\section*{Capillary pull-in limit of an isolated pair of resist lines}

Two neighbouring resist lines with rinse liquid between them are pulled together by the low pressure in the liquid. As the gap narrows, this pressure drops further, while the elastic resistance grows in proportion to the deflection. Above a critical line height $H_c$ the two cannot balance. This page derives
\begin{equation}
H_c=\left[\frac{E\,W^3S^2}{24\,(1-\nu^2)\,\gamma\cos\theta}\right]^{1/4}.
\label{eq:result}
\end{equation}

\subsection*{Premises and conventions}

Each line has width $W$, height $H$, Young's modulus $E$ and Poisson ratio $\nu$. The undeformed gap is $S$. The liquid has surface tension $\gamma$ and contact angle $\theta<90^\circ$ on the resist, measured through the liquid. The coordinate $x$ runs up the line from its root at $x=0$ to its tip at $x=H$. The deflection $w(x)$ is positive towards the other line, and $\delta=w(H)$ is the tip deflection.

\begin{enumerate}
\item The lines are long, and nothing varies along their length. Each one bends as a thin, linearly elastic plate in plane strain, with small slopes, a rigidly clamped root and a free tip.
\item Liquid fills the gap up to the tips. The outer faces are dry and at ambient pressure.
\item At every deflection the liquid adjusts so that its meniscus ends at the two tips with contact angle $\theta$. The walls are treated as vertical when the meniscus is constructed.
\item Gravity and flow are left out, so the liquid pressure is uniform.
\item The lines are loaded by the pressure difference. The forces exerted directly by the surface tension at the contact lines are left out. The sideways part of these forces is estimated below.
\end{enumerate}

\subsection*{Step 1: the capillary pressure}

Let $d$ be the gap between the tips. With uniform pressure and no variation along the lines, the meniscus is a circular arc of some radius $r$. The arc meets a vertical wall at angle $\theta$ when half its chord equals $r\cos\theta$, hence
\begin{equation}
d=2r\cos\theta .
\end{equation}
The meniscus is curved in one direction, so the Young--Laplace law gives a pressure difference $\gamma/r$. For $\theta<90^\circ$ the liquid is on the low-pressure side. Each line therefore carries the inward pressure
\begin{equation}
p=\frac{\gamma}{r}=\frac{2\gamma\cos\theta}{d}.
\label{eq:laplace}
\end{equation}

\subsection*{Step 2: bending under uniform pressure}

In plane strain the bending stress at distance $y$ from the mid-plane is $E/(1-\nu^2)$ times $y$ times the curvature. Its moment per unit length of line defines the bending stiffness
\begin{equation}
D=\frac{E}{1-\nu^2}\int_{-W/2}^{W/2}y^2\,dy=\frac{E\,W^3}{12(1-\nu^2)} .
\label{eq:D}
\end{equation}
The plate equation and its boundary conditions are
\begin{equation}
D\,w''''=p,\qquad w(0)=w'(0)=0,\qquad w''(H)=w'''(H)=0 .
\end{equation}
The first pair of conditions expresses the clamped root. The second expresses zero moment and zero shear force at the tip. Integrating twice from the tip gives
\begin{equation}
w'''=\frac{p\,(x-H)}{D},\qquad w''=\frac{p\,(x-H)^2}{2D}.
\end{equation}
Integrating twice more from the root gives
\begin{equation}
w'=\frac{p\left[(x-H)^3+H^3\right]}{6D},\qquad
w=\frac{p\left[(x-H)^4-H^4+4H^3x\right]}{24D}.
\label{eq:profile}
\end{equation}
At $x=H$ the last bracket is $3H^4$, so
\begin{equation}
\delta=\frac{pH^4}{8D},\qquad\text{or}\qquad p=k\,\delta\quad\text{with}\quad k=\frac{8D}{H^4}.
\label{eq:tip}
\end{equation}

\subsection*{Step 3: the equilibrium condition}

Both lines have the same stiffness and carry the same pressure. By \eqref{eq:tip} their tip deflections are equal in equilibrium, and the tip gap is
\begin{equation}
d=S-2\delta,\qquad 0<\delta<\frac{S}{2}.
\end{equation}
Equating the pressures in \eqref{eq:laplace} and \eqref{eq:tip} gives
\begin{equation}
\frac{8D}{H^4}\,\delta=\frac{2\gamma\cos\theta}{S-2\delta}.
\end{equation}
Multiplication by $(S-2\delta)H^4/(8D)$ and insertion of \eqref{eq:D} lead to
\begin{equation}
\delta\,(S-2\delta)=\frac{\gamma\cos\theta\,H^4}{4D}
=\frac{3(1-\nu^2)\,\gamma\cos\theta\,H^4}{E\,W^3}.
\label{eq:balance}
\end{equation}

\subsection*{Step 4: where equilibrium is lost}

The left side of \eqref{eq:balance} is a downward parabola in $\delta$. Its derivative $S-4\delta$ vanishes at
\begin{equation}
\delta_c=\frac{S}{4},
\end{equation}
where the left side has its maximum, $(S/4)(S/2)=S^2/8$. The right side grows as $H^4$. A solution exists as long as the right side does not exceed $S^2/8$, and the limiting height obeys
\begin{equation}
\frac{3(1-\nu^2)\,\gamma\cos\theta\,H_c^4}{E\,W^3}=\frac{S^2}{8}.
\end{equation}
Solving for $H_c$ gives \eqref{eq:result}. At the limit each tip has crossed a quarter of the original gap, and half of the gap is still open.

With \eqref{eq:result}, the right side of \eqref{eq:balance} equals $(S^2/8)(H/H_c)^4$. The quadratic equation then has the roots
\begin{equation}
\delta_\mp=\frac{S}{4}\left[1\mp\sqrt{1-\left(\frac{H}{H_c}\right)^4}\,\right].
\label{eq:roots}
\end{equation}
There are two equilibria for $H<H_c$, one for $H=H_c$ and none for $H>H_c$.

\subsection*{Step 5: which equilibrium is stable}

Let the lines have independent tip deflections $\delta_1$ and $\delta_2$, each with the profile shape of \eqref{eq:profile}. Holding line $i$ in this shape takes the uniform pressure $k\delta_i$. The unbalanced inward pressure on it is therefore
\begin{equation}
q_i=\frac{2\gamma\cos\theta}{S-\delta_1-\delta_2}-k\,\delta_i,\qquad i=1,2.
\end{equation}
Small changes of $\delta_1$ and $\delta_2$ about an equilibrium with $\delta_1=\delta_2=\delta$ change $q_1$ and $q_2$ through the symmetric matrix
\begin{equation}
\frac{\partial q_i}{\partial\delta_j}=\frac{2\gamma\cos\theta}{d^2}
\begin{pmatrix}1&1\\1&1\end{pmatrix}
-k\begin{pmatrix}1&0\\0&1\end{pmatrix}.
\end{equation}
When both tips shift in the same direction in space, one $\delta_i$ rises as the other falls. The eigenvalue is $-k$, so the unbalanced pressure opposes the shift. When the tips approach each other equally, the eigenvalue is
\begin{equation}
\lambda=\frac{4\gamma\cos\theta}{d^2}-k
=\frac{2\gamma\cos\theta}{d^2}\left(4-\frac{S}{\delta}\right),
\end{equation}
where the equilibrium condition $k=2\gamma\cos\theta/(\delta d)$ and $d=S-2\delta$ were used. It is negative for $\delta<S/4$ and positive for $\delta>S/4$. Within this family of shapes, $\delta_-$ is stable and $\delta_+$ is unstable. They merge at $\delta=S/4$, where $\lambda=0$.

\subsection*{Size of the sideways contact-line pull}

The meniscus also pulls each tip inwards with a force $\gamma\sin\theta$ per unit length. A tip force $f$ per unit length produces the moment $f(H-x)$, so $w''=f(H-x)/D$. Two integrations from the root give a tip deflection $fH^3/(3D)$. At pull-in $d=S/2$, so $p=4\gamma\cos\theta/S$. The ratio of the deflection due to this force to that due to the pressure is
\begin{equation}
\rho=\frac{\gamma\sin\theta\,H_c^3/(3D)}{(4\gamma\cos\theta/S)\,H_c^4/(8D)}
=\frac{2S\tan\theta}{3H_c}.
\label{eq:rho}
\end{equation}

\subsection*{Illustration: two EUV resist lines in a surfactant rinse}

Take $W=20$ nm and $S=20$ nm. The material parameters are assumed values of a model resist and a model rinse: $E=2$ GPa, $\nu=0.35$, $\gamma=30$ mN/m and $\theta=10^\circ$. Equation \eqref{eq:result} gives
\begin{equation}
H_c=56.6\ \mathrm{nm},\qquad \frac{H_c}{W}=2.83.
\end{equation}
At this height each tip has moved 5 nm when equilibrium is lost, and the inward pressure is 5.91 MPa. The ratio \eqref{eq:rho} is $\rho=0.042$.

For lines of height $H=40$ nm, which is below $H_c$, equation \eqref{eq:roots} gives a stable tip deflection of 0.667 nm and an unstable equilibrium at 9.33 nm. In this model the pair therefore has a stable open state with rinse in the gap. Raising the height above $H_c$ at the same width and gap removes that state. Halving $\gamma\cos\theta$ raises the limit by a factor $2^{1/4}=1.19$, because $H_c$ varies as $(\gamma\cos\theta)^{-1/4}$.

At which line heights can the elastic resistance balance the capillary pressure? The plot shows the capillary pressure $2\gamma\cos\theta/(S-2\delta)$ and the elastic resistance $k\,\delta$ against the tip deflection, with $W=20$ nm, $S=20$ nm and the material parameters above held fixed. The straight line for $H=50$ nm crosses the capillary curve at a stable and an unstable equilibrium, the one for $H=H_c$ only touches it at $\delta=S/4$, and the one for $H=65$ nm stays below it, so no equilibrium is left.

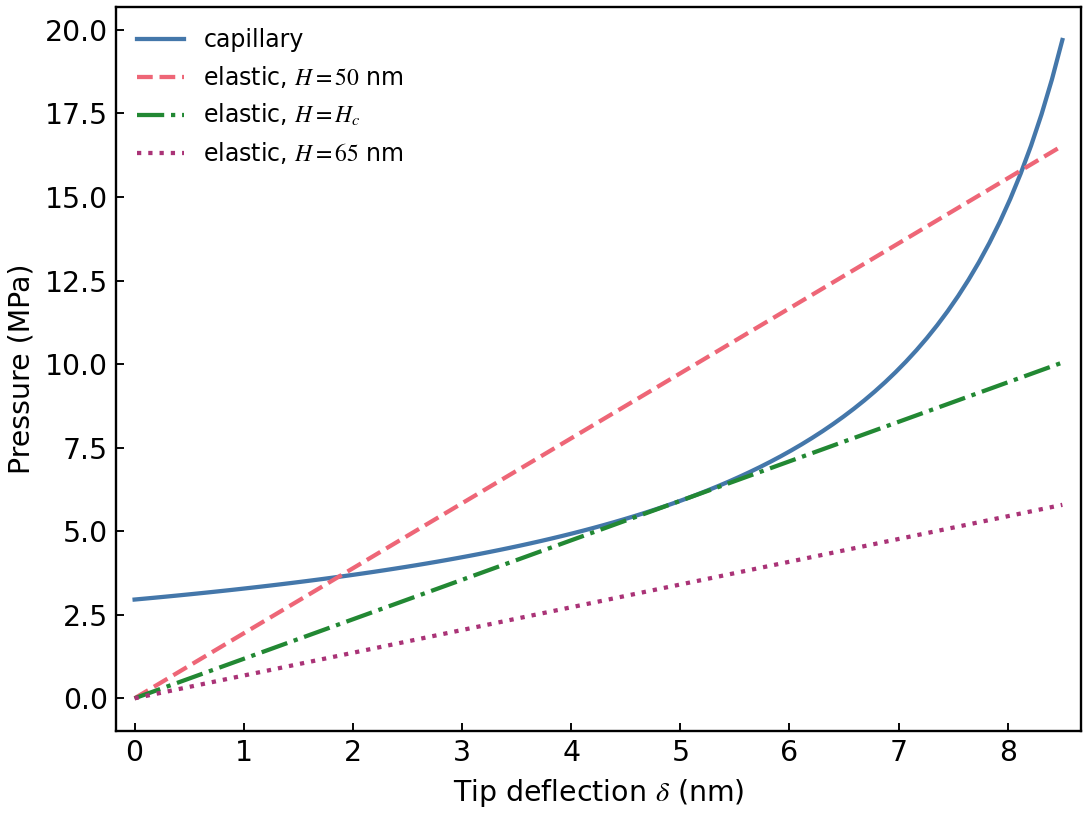

